# The exponents of one-dimensional Kardar–Parisi–Zhang growth: comments in the margin

## Conventions

The growth equation for a height $h(x,t)$ is

$$\partial_t h=\nu h_{xx}+\frac{\lambda}{2}h_x^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'),$$

with $\nu,D>0$ and $\lambda\neq0$. The mean-square width of a surface of length $L$ grown from a flat start is taken to scale as $w^2(L,t)=L^{2\alpha}f(t/L^z)$. At $t\ll L^z$ the width cannot depend on $L$, so $f(s)\propto s^{2\alpha/z}$ and $w\propto t^{\beta}$ with $\beta=\alpha/z$. The claim is

$$\alpha=\tfrac12,\qquad z=\tfrac32,\qquad \beta=\tfrac13 .$$

The lattice example is single-step growth on a ring of $L=1024$ sites. Neighbouring heights differ by $s_i=\pm1$, with $\sum_i s_i=0$. Each local minimum is raised by 2 at rate 1, which sets the unit of time.

## Route A: stationary weight and tilt

**Beside "the Gaussian weight stays stationary".** The usual proof writes $\int h_{xx}h_x^2\,dx=\frac13\int\partial_x(h_x^3)\,dx=0$. The paths of this weight are as rough as Brownian motion, so $h_x^2$ needs a definition first. Take a ring of spacing $a$, put $u_i=h_{i+1}-h_i$, and define

$$g_i=\tfrac13\left(u_{i-1}^2+u_{i-1}u_i+u_i^2\right),\qquad \dot h_i=\frac{\nu}{a^2}(u_i-u_{i-1})+\frac{\lambda}{2a^2}g_i+\eta_i,$$

with $\langle\eta_i(t)\eta_j(t')\rangle=(2D/a)\,\delta_{ij}\,\delta(t-t')$. The proposed weight is

$$P=\exp\Big[-\frac{\nu}{2Da}\sum_i u_i^2\Big],\qquad \frac{\partial\ln P}{\partial h_i}=\frac{\nu}{Da}(u_i-u_{i-1}).$$

In the Fokker–Planck equation the linear drift current $(\nu/a^2)(u_i-u_{i-1})P$ cancels the diffusion current $-(D/a)\,\partial P/\partial h_i$ at each site. The nonlinear term leaves

$$\sum_i\frac{\partial(g_iP)}{\partial h_i}=P\Big[\sum_i\frac{\partial g_i}{\partial h_i}+\frac{\nu}{Da}\sum_i(u_i-u_{i-1})g_i\Big].$$

Both sums telescope:

$$\frac{\partial g_i}{\partial h_i}=\frac{u_{i-1}-u_i}{3},\qquad (u_i-u_{i-1})g_i=\frac{u_i^3-u_{i-1}^3}{3}.$$

Each vanishes around the ring, so $P$ is stationary for every $\lambda$ and every $a$.

**Beside "integrate by parts".** The choice of $g_i$ matters. The squared central difference $\frac14(u_{i-1}+u_i)^2$ equals $g_i-\frac1{12}(u_i-u_{i-1})^2$. Its second sum is therefore $-\frac1{12}\sum_i(u_i-u_{i-1})^3$. For the slopes $(1,0,0,-1)$ this is $-\frac12$, and the cancellation fails.

**Beside "normalise the weight".** $P$ does not change when all heights move together, so it cannot be normalised over the mean height. It is normalised over the slopes, subject to $\sum_i u_i=0$. Without that constraint the slopes are independent Gaussians of variance $Da/\nu$. With it, for $0\le x\le L$,

$$\langle[h(x)-h(0)]^2\rangle=\frac{D}{\nu}\,x\Big(1-\frac{x}{L}\Big).$$

The mean-square width is half the average of this over $x$, because the mean square distance between two points of a profile is twice its variance:

$$w^2=\frac{1}{2L}\int_0^L\frac{D}{\nu}\,x\Big(1-\frac xL\Big)dx=\frac{DL}{12\,\nu}.$$

Hence $2\alpha=1$ and $\alpha=\frac12$.

**Beside "by tilt invariance".** On an infinite line, set

$$h'(x,t)=h(x+\lambda\varepsilon t,t)+\varepsilon x+\frac{\lambda\varepsilon^2}{2}t .$$

With $h$ and its derivatives taken at $x+\lambda\varepsilon t$,

$$\partial_t h'=h_t+\lambda\varepsilon h_x+\frac{\lambda\varepsilon^2}{2},\qquad \frac\lambda2(h'_x)^2=\frac\lambda2h_x^2+\lambda\varepsilon h_x+\frac{\lambda\varepsilon^2}{2}.$$

The extra terms agree, so $h'$ solves the same equation with noise $\eta(x+\lambda\varepsilon t,t)$. That noise has the same law as $\eta$, because $\eta$ is white in time and its law does not change under translation.

**Beside "so $\lambda$ does not renormalise".** The symmetry fixes the ratio of sideways speed to tilt. Rescale the surface as $h_b(x,t)=b^{-\alpha}h(bx,b^zt)$ and follow both quantities.

- A tilt $\varepsilon$ of $h$ becomes a tilt $\varepsilon_b=b^{1-\alpha}\varepsilon$ of $h_b$.
- A sideways speed $\lambda\varepsilon$ becomes $b^{z-1}\lambda\varepsilon$.

Their ratio is the coupling of the rescaled surface:

$$\lambda_b=b^{\alpha+z-2}\lambda .$$

If the law of $h_b$ tends to a scale-invariant limit whose coupling is finite and nonzero, the power of $b$ must vanish. Then $\alpha+z=2$. With $\alpha=\frac12$ this gives $z=\frac32$ and $\beta=\frac13$.

## Route B: counting deposition events on the single-step ring

This route uses no tilt argument. It obtains $z$ from the fluctuations of the total number of deposition events.

**Beside "map the surface to particles".** Call a down-step $s_i=-1$ a particle and an up-step a hole. Raising a minimum turns down–up into up–down, so a particle hops one site to the right. There are $N=L/2$ particles.

**Beside "all configurations are equally likely".** The exit rate of a configuration is its number of down–up pairs. The number of moves leading into it is its number of up–down pairs. On a ring these numbers are equal, so the uniform weight is stationary. From $(\sum_i s_i)^2=0$ one has $\langle s_is_j\rangle=-1/(L-1)$ for $i\neq j$. The height difference over $m$ sites therefore has variance

$$m-\frac{m(m-1)}{L-1}=\frac{m(L-m)}{L-1},$$

and half its average over $m$ is

$$w^2=\frac1{2L}\sum_{m=0}^{L-1}\frac{m(L-m)}{L-1}=\frac{L+1}{12}.$$

Again $\alpha=\frac12$.

**Beside "count the hops".** Let $Y_t$ be the total number of hops up to time $t$. Multiply each hop term of the master equation by $e^\gamma$. For this finite, irreducible chain $\langle e^{\gamma Y_t}\rangle$ grows as $e^{\mu(\gamma)t}$, where $\mu$ is the leading eigenvalue. The mean and the variance of $Y_t$ then grow at the rates $\mu'(0)$ and $\mu''(0)$.

**Beside "insert the Bethe ansatz".** For particle positions $x_1<\dots<x_N$ try

$$\psi(x_1,\dots,x_N)=\det\big[z_j^{x_i}w_j^{-i}\big],\qquad w_j=e^\gamma-z_j .$$

For separated particles the eigenvalue is $\mu=\sum_j(e^\gamma/z_j-1)$. For neighbours at $x$ and $x+1$ the same equation holds if

$$\psi(\dots,x,x+1,\dots)=e^\gamma\psi(\dots,x,x,\dots).$$

In the difference of the two sides, row $i+1$ is $z_j^x(z_j-e^\gamma)w_j^{-i-1}=-z_j^xw_j^{-i}$. That is minus row $i$, so the determinant vanishes as required.

**Beside "impose periodicity".** The condition $\psi(x_1,\dots,x_N)=\psi(x_2,\dots,x_N,x_1+L)$ holds when, for each $j$,

$$z_j^Lw_j^{-N}=(-1)^{N-1}\prod_kw_k^{-1}.$$

Put $r_j=e^\gamma/z_j-1$. Since $L=2N$, the left side is $e^{\gamma N}[r_j(1+r_j)]^{-N}$. All $r_j$ thus obey

$$r_j(1+r_j)=\epsilon_j,\qquad \epsilon_j^N=B,$$

with a common $B$. Choose the branch $r_j=\frac12\left(\sqrt{1+4\epsilon_j}-1\right)$, with one $r_j$ for each of the $N$ roots $\epsilon_j$. A translation-invariant state needs $\prod_jz_j=1$, that is $N\gamma=\sum_j\ln(1+r_j)$. Then

$$\prod_kw_k=\prod_kz_kr_k=\prod_kr_k=(-1)^{N-1}Be^{-\gamma N},$$

which satisfies the remaining condition on the common constant.

**Beside "this is the leading state".** As $B\to0$, $\gamma$ and $\mu$ tend to 0 and $w_j/\epsilon_j\to1$. The leading part of $\psi$ is the determinant $\det[\epsilon_j^{-i}]$. It is nonzero because the $\epsilon_j$ differ, and it does not depend on the positions. The state therefore continues the uniform one. The eigenvalue 0 of an irreducible chain is simple, so by continuity this $\mu(\gamma)$ is the leading eigenvalue near $\gamma=0$.

**Beside "expand".** The binomial series of $(1+4\epsilon)^{-1/2}$, integrated term by term, gives

$$r=\sum_{m\ge1}\frac{(-1)^{m-1}}{m}\binom{2m-2}{m-1}\epsilon^m,\qquad \ln(1+r)=\sum_{m\ge1}\frac{(-1)^{m-1}}{2m}\binom{2m}{m}\epsilon^m .$$

For the second series, use $\epsilon\,\frac{d}{d\epsilon}\ln(1+r)=\frac12\left[1-(1+4\epsilon)^{-1/2}\right]$. Summing over the roots $\epsilon_j$ keeps the powers $m=qN$, and each contributes $NB^q$. With $b=(-1)^NB$,

$$\gamma=-\sum_{q\ge1}a_qb^q,\quad a_q=\frac1{qL}\binom{qL}{qN};\qquad \mu=-\sum_{q\ge1}c_qb^q,\quad c_q=\frac1q\binom{qL-2}{qN-1}.$$

Eliminating $b$ to second order,

$$\mu=\frac{c_1}{a_1}\gamma+\frac{a_2}{a_1^2}\Big(\frac{c_1}{a_1}-\frac{c_2}{a_2}\Big)\gamma^2+\dots,\qquad \frac{c_q}{a_q}=\frac{qL^2}{4(qL-1)} .$$

The bracket equals $L^2/[4(L-1)(2L-1)]$, and so

$$\mu''(0)=\frac{L^3}{4(L-1)(2L-1)}\binom{2L}{L}\binom{L}{L/2}^{-2}.$$

**Beside "check a small ring".** For $L=6$ the configurations fall into four classes under rotation. The leading eigenvalue solves

$$(\mu+1)(\mu+2)^2(\mu+3)=e^{3\gamma}(8\mu+12).$$

The numerical curvature of its root at $\gamma=0$ is 2.268, and the formula gives 2.268.

**Beside "read off $z$".** One hop raises the mean height $\bar h$ by $2/L$. At long times the variance of $\bar h$ grows at the rate $\Delta_L=4\mu''(0)/L^2$. Stirling's formula then yields

$$\Delta_L\to\frac{\sqrt\pi}{4}L^{-1/2}\qquad(L\to\infty).$$

Let the surface start from its stationary state, and let the scaling form hold for the mean height too:

$$\mathrm{Var}[\bar h(t)-\bar h(0)]=L^{2\alpha}G(t/L^z).$$

Linear growth at $t\gg L^z$ means $G(s)\propto s$, so $\Delta_L\propto L^{2\alpha-z}$. Comparison gives $2\alpha-z=-\frac12$. With $\alpha=\frac12$ this is $z=\frac32$, and $\beta=\frac13$. The relation $\alpha+z=2$ now comes out as a result.

Compared with its limiting form $(\sqrt\pi/4)L^{-1/2}$, the exact $\Delta_L$ is larger by a factor of 1.67 at $L=4$, but the two curves merge as the ring grows. They are plotted against $L$ on logarithmic axes, at zero mean slope and hop rate 1, with the finite-$L$ formula drawn continuously between the even values of $L$. The common straight line at large $L$ has the slope $2\alpha-z=-\frac12$ from which $z$ is read.

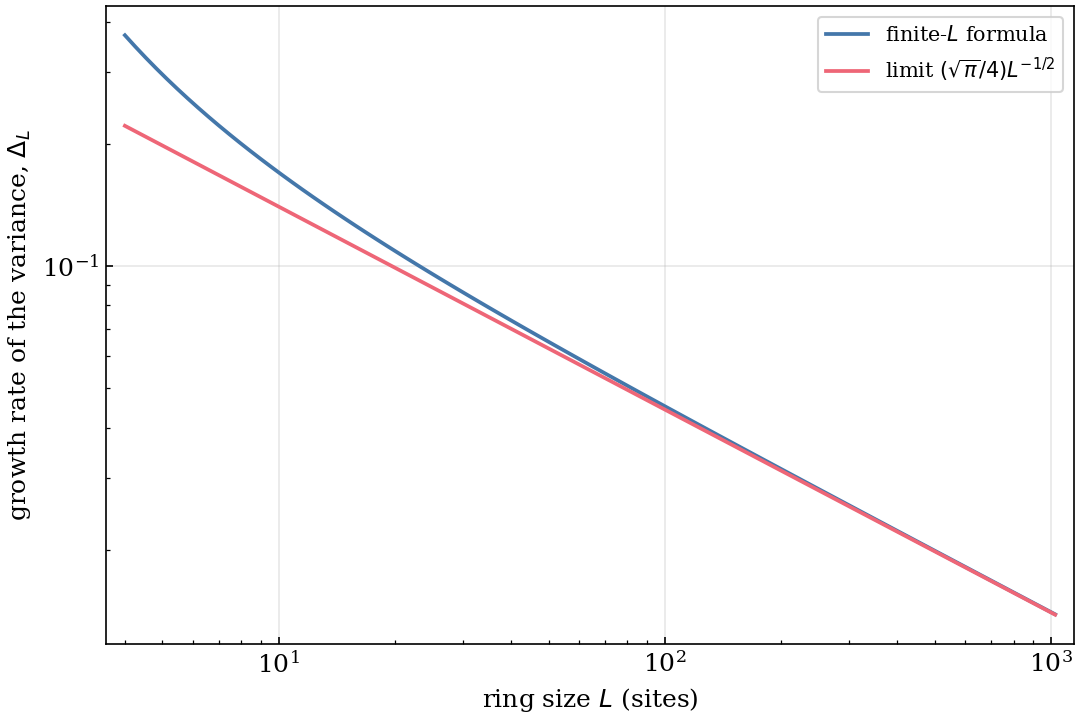

**Beside "for 1024 sites".** Define a crossover time by $\Delta_Lt_*=w^2$. For large $L$ it tends to $L^{3/2}/(3\sqrt\pi)$. The finite-$L$ formulas give:

| $L$ | $w^2$ | $\Delta_L$ | $t_*$ |
|---:|---:|---:|---:|
| 256 | 21.4 | 0.0279 | 768 |
| 512 | 42.8 | 0.0197 | 2180 |
| 1024 | 85.4 | 0.0139 | 6160 |

Between the last two rows, $\log_2$ of the ratio of the crossover times is 1.5012, within one hundredth of $\frac32$. The mean growth rate is $2\mu'(0)/L=L/[2(L-1)]$. During $t_*$ the ring of 1024 sites thus gains a mean height of 3080 lattice units.

## What each route assumes

**Both routes** assume the scaling form of the width, and that growth from a flat start reaches the stationary state used.

**Route A** further assumes:

- Noise that is Gaussian and white in space and time. Whiteness in time enters the tilt step, and the noise strength enters the weight.
- One space dimension, where $h_{xx}h_x^2$ is a total derivative.
- A continuum limit in which the tilt symmetry holds. On the lattice, a tilt $\varepsilon$ replaces $u_i$ by $u_i+a\varepsilon$ and so adds $\lambda\varepsilon(h_{i+1}-h_{i-1})/(2a)+\lambda\varepsilon^2/2$ to $\dot h_i$. The first term is a finite difference in place of the derivative that generates a shift.
- A scale-invariant limit with finite, nonzero $\lambda_b$.

**Route B** further assumes:

- The single-step rules at zero mean slope, with $L$ even.
- The scaling form for the variance of $\bar h$, with a finite, nonzero slope of $G$ at large argument. The formula for $\mu''(0)$ itself needs no scaling hypothesis.
- That single-step growth and the continuum equation share one large-scale limit. This premise carries the exponents from the lattice to the equation. The lattice does contain the required nonlinearity: at mean slope $u=1-2\rho$, with particle density $\rho$, the growth rate of a large ring is $2\rho(1-\rho)=\frac12(1-u^2)$, so its curvature in $u$, which plays the part of $\lambda$, is $-1$.

The two routes share the value $\alpha=\frac12$, each proving it for its own dynamics. They reach $z$ from different premises: a symmetry in Route A, and the variance of a counted number of events in Route B.